# Growth rate for zero steady stress

## Statement

A polycrystalline film grows at the steady rate $R$ (thickness per time) with fixed grain size $L$. Tensile stress is positive. Each new layer of grain boundary forms with stress $\sigma_T$, and exchange of atoms with the surface drives this stress towards $\sigma_C$. Under the premises below, the steady stress is

$$
\sigma_s(R)=\sigma_C+(\sigma_T-\sigma_C)\exp\!\left(-\frac{\beta D}{RL}\right),
$$

where $D$ is the surface diffusivity and $\beta>0$ is a dimensionless exchange coefficient. If $\sigma_T>0>\sigma_C$, the stress vanishes at one positive rate,

$$
\boxed{R_0=\frac{\beta D}{L\,\ln\!\left(1+\sigma_T/|\sigma_C|\right)}}
$$

The steady stress is tensile for $R>R_0$ and compressive for $R<R_0$.

## Premises and conventions

1. **Geometry.** The grains are square columns of side $L$, divided into layers of height $a$. Atomic sites are cubes of side $a$, so the atomic volume is $\Omega=a^3$. The lateral dimensions of every layer are clamped by the material below it.
2. **Elasticity.** The in-plane stress is equibiaxial and the stress normal to the film is zero. Stress and elastic in-plane strain are related by $\sigma=M\varepsilon$, with biaxial modulus $M$. The stress of a layer is its lateral average.
3. **Formation.** A new boundary layer starts with stress $\sigma_T$ and no inserted atoms.
4. **Exchange.** Atoms pass between the surface and the uppermost boundary layer. Once the next layer covers it, exchange stops and its stress is frozen.
5. **Chemical potentials.** Apart from elastic energy, an atom in the boundary has the constant chemical potential $\mu_0$. An atom on the growing surface has $\mu_0+\delta\mu$, with constant $\delta\mu$.
6. **Kinetics.** A fraction $C$ of the surface sites holds mobile atoms. A hop into the boundary has the same rate as a surface hop in one given direction. Inward and outward rates obey detailed balance, and their difference is taken to first order in the chemical potential difference divided by $kT$.
7. **Steady growth.** The surface profile moves upward without changing shape. The quantities $T$, $L$, $C$, $D$, $\sigma_T$ and $\delta\mu$ do not depend on $R$ or on time.

## Proof

### Step 1: stress caused by inserted atoms

Let $n$ be the inserted fraction of a complete atomic plane, equal at the boundaries normal to both in-plane directions. The insertion supplies an average width $na$ per grain in each direction. Because the total width is clamped, the elastic strain falls by $na/L$. Hence

$$
\sigma=\sigma_T-\frac{Ma}{L}\,n .
$$

### Step 2: driving force

The elastic energy density is $\tfrac12(\sigma\varepsilon+\sigma\varepsilon)=\sigma^2/M$. One layer of one grain has volume $L^2a$ and therefore energy

$$
U=\frac{L^2a\,\sigma^2}{M}.
$$

Each boundary is shared by two grains, so one grain owns two boundary faces. Each face has $L/a$ sites in the layer, and the number of inserted atoms per grain is $N=2nL/a$. Thus $n=Na/(2L)$ and

$$
\frac{dU}{dN}=\frac{2L^2a\,\sigma}{M}\left(-\frac{Ma}{L}\right)\frac{a}{2L}=-\sigma a^3=-\sigma\Omega .
$$

The boundary chemical potential is $\mu_0-\sigma\Omega$: tension favours insertion. The surface potential exceeds it by

$$
\Delta\mu=\delta\mu+\sigma\Omega=\Omega(\sigma-\sigma_C),
\qquad
\sigma_C=-\frac{\delta\mu}{\Omega}.
$$

Exchange is balanced at $\sigma=\sigma_C$. This stress is compressive when $\delta\mu>0$.

### Step 3: exchange rate

On a square grid of spacing $a$, the total hop rate of a surface atom is $4D/a^2$, hence $D/a^2$ in one given direction. Each boundary site has one neighbouring surface site on either side. The inward rate per boundary site is therefore

$$
\Gamma=\frac{2CD}{a^2}.
$$

Detailed balance gives the outward rate $\Gamma e^{-\Delta\mu/kT}$. The net rate is

$$
\frac{dn}{dt}=\Gamma\left(1-e^{-\Delta\mu/kT}\right)
\simeq \Gamma\,\frac{\Delta\mu}{kT},
$$

where the last form is the first-order law of premise 6.

### Step 4: relaxation of one layer

Differentiating the stress in Step 1 and inserting the net rate gives

$$
\frac{d\sigma}{dt}=-\frac{Ma}{L}\,\Gamma\,\frac{\Omega(\sigma-\sigma_C)}{kT}
=-\frac{\sigma-\sigma_C}{\tau},
$$

with

$$
\frac1\tau=\frac{2CM\Omega D}{aLkT}=\frac{\beta D}{aL},
\qquad
\beta=\frac{2CM\Omega}{kT}.
$$

The solution with $\sigma(0)=\sigma_T$ is

$$
\sigma(t)=\sigma_C+(\sigma_T-\sigma_C)e^{-t/\tau}.
$$

### Step 5: time available for exchange

Since the surface profile keeps its shape, the top of the boundary rises at the same rate $R$ as the film. The uppermost layer is covered after $t=a/R$. At that moment

$$
\frac{t}{\tau}=\frac{a}{R}\,\frac{\beta D}{aL}=\frac{\beta D}{RL}.
$$

Substitution into $\sigma(t)$ gives the stated $\sigma_s(R)$. Every completed layer adds $a\sigma_s$ to the film force per width. At zero $\sigma_s$ this force therefore does not change from one completed layer to the next.

### Step 6: the zero and its sign

Set $\sigma_s=0$ and write $\sigma_C=-|\sigma_C|$:

$$
\exp\!\left(-\frac{\beta D}{R_0L}\right)=\frac{|\sigma_C|}{\sigma_T+|\sigma_C|}.
$$

The right side lies between 0 and 1, so its logarithm exists and is negative. Taking logarithms and reversing the sign gives

$$
\frac{\beta D}{R_0L}=\ln\!\left(1+\frac{\sigma_T}{|\sigma_C|}\right),
$$

which is the boxed result. Eliminating $\beta D/L$ from the steady stress yields

$$
\sigma_s(R)=|\sigma_C|\left[\left(1+\frac{\sigma_T}{|\sigma_C|}\right)^{1-R_0/R}-1\right].
$$

The base of the power exceeds 1. The bracket is therefore positive for $R>R_0$, zero for $R=R_0$ and negative for $R<R_0$. This proves both the uniqueness of the zero and the signs on either side. $\blacksquare$

## Consequences

The slope at the zero follows by differentiation:

$$
\left.\frac{d\sigma_s}{dR}\right|_{R_0}
=\frac{|\sigma_C|}{R_0}\ln\!\left(1+\frac{\sigma_T}{|\sigma_C|}\right)>0 .
$$

At fixed $\beta$, $\sigma_T$ and $\sigma_C$, the zero-stress rate is proportional to $D/L$. Doubling the grain size halves it; doubling the diffusivity doubles it.

The effect of the first-order rate law can also be calculated. Define $y=\Omega(\sigma-\sigma_C)/kT$. The rate law before linearisation is

$$
\frac{dy}{dt}=-\frac{1-e^{-y}}{\tau},
\qquad\text{so}\qquad
\frac{d}{dt}(e^y-1)=-\frac{e^y-1}{\tau}.
$$

With $y_T=\Omega(\sigma_T-\sigma_C)/kT$ at formation and $y_C=\Omega|\sigma_C|/kT$ at zero stress, the corresponding rate is

$$
R_0'=\frac{\beta D}{L\ln\!\left[(e^{y_T}-1)/(e^{y_C}-1)\right]}.
$$

For small $y_T$ and $y_C$ at fixed ratio, the argument of the logarithm tends to $y_T/y_C=1+\sigma_T/|\sigma_C|$, and $R_0'$ tends to $R_0$.

## Illustration: aluminium evaporated on a cooled wafer

Cooling holds the wafer at 295 K during deposition. The model film has grains with a (001) normal and side $L=$ 100 nm. The calculated stress is the growth stress at this temperature.

**Biaxial modulus.** For a cubic crystal with a (001) normal, zero normal stress requires $C_{11}\varepsilon_z+2C_{12}\varepsilon=0$. Inserting $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$ into $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z$ gives

$$
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
$$

The compiled room-temperature values listed by D. N. Blaschke are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa. They give $M=$ 98.8 GPa.

**Assumed model parameters.**

| Quantity | Assumed value |
|---|---:|
| Site spacing $a$ | 0.255 nm |
| Mobile-atom fraction $C$ | 10⁻⁵ |
| Surface diffusivity $D$ | 2 × 10⁴ nm²/s |
| Formation stress $\sigma_T$ | 30 MPa |
| Exchange-balance stress $\sigma_C$ | −10 MPa |

**Zero-stress rate.** The exchange coefficient is $\beta=2CMa^3/(kT)=$ 0.00804. The logarithm is $\ln(1+\sigma_T/|\sigma_C|)=$ 1.39. The model therefore gives

$$
R_0=\frac{\beta D}{L\ln(1+\sigma_T/|\sigma_C|)},
$$

with the value **1.16 nm/s**. At this rate a boundary layer exchanges atoms for $a/R_0=$ 0.220 s. The inserted fraction that cancels the formation stress is $n=\sigma_TL/(Ma)=$ 0.119.

Two deposition rates on either side of the zero give:

| $R$ (nm/s) | $\sigma_s$ (MPa) | Sign |
|---:|---:|---|
| 0.5 | −8.40 | compressive |
| 2 | 7.90 | tensile |

For these parameters $y_T=$ 0.163 and $y_C=$ 0.0407. The rate law before linearisation gives $R_0'=$ 1.11 nm/s, which is 4.3 percent below $R_0$. Both rates are results of the model with its assumed parameters.

Step 6, the zero and its sign, is illustrated by plotting the steady stress $\sigma_s(R)$ from the first-order law for grain sizes of 50 nm, 100 nm and 200 nm, with $T$, $M$, $a$, $C$, $D$, $\sigma_T$ and $\sigma_C$ fixed at the values above. Each curve crosses zero once, from compression at slower growth to tension at faster growth. Each doubling of the grain size halves the rate at the crossing.

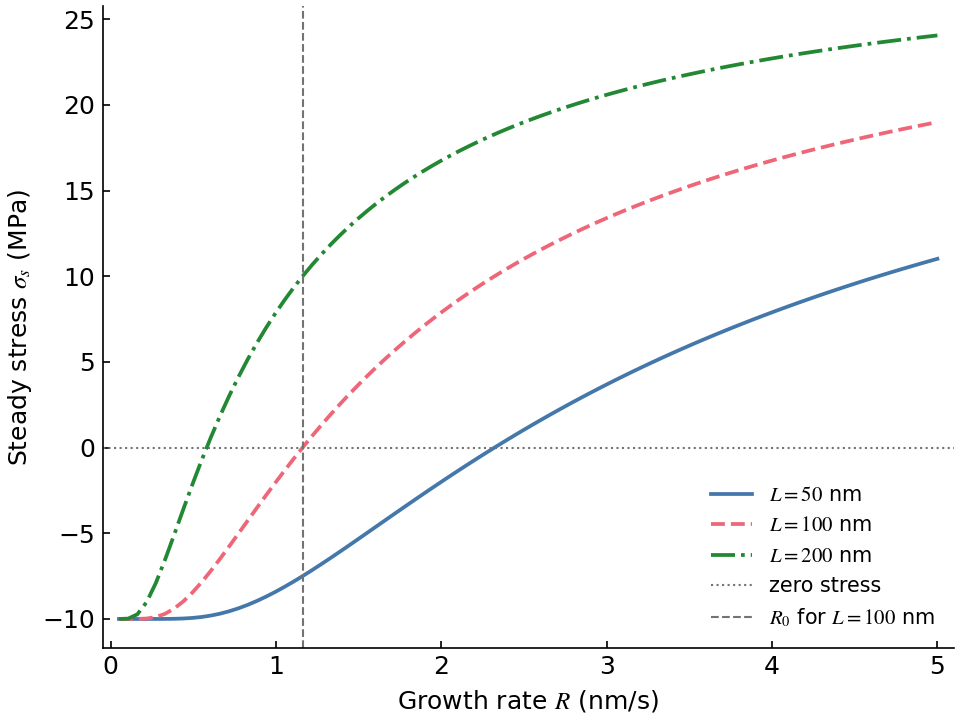

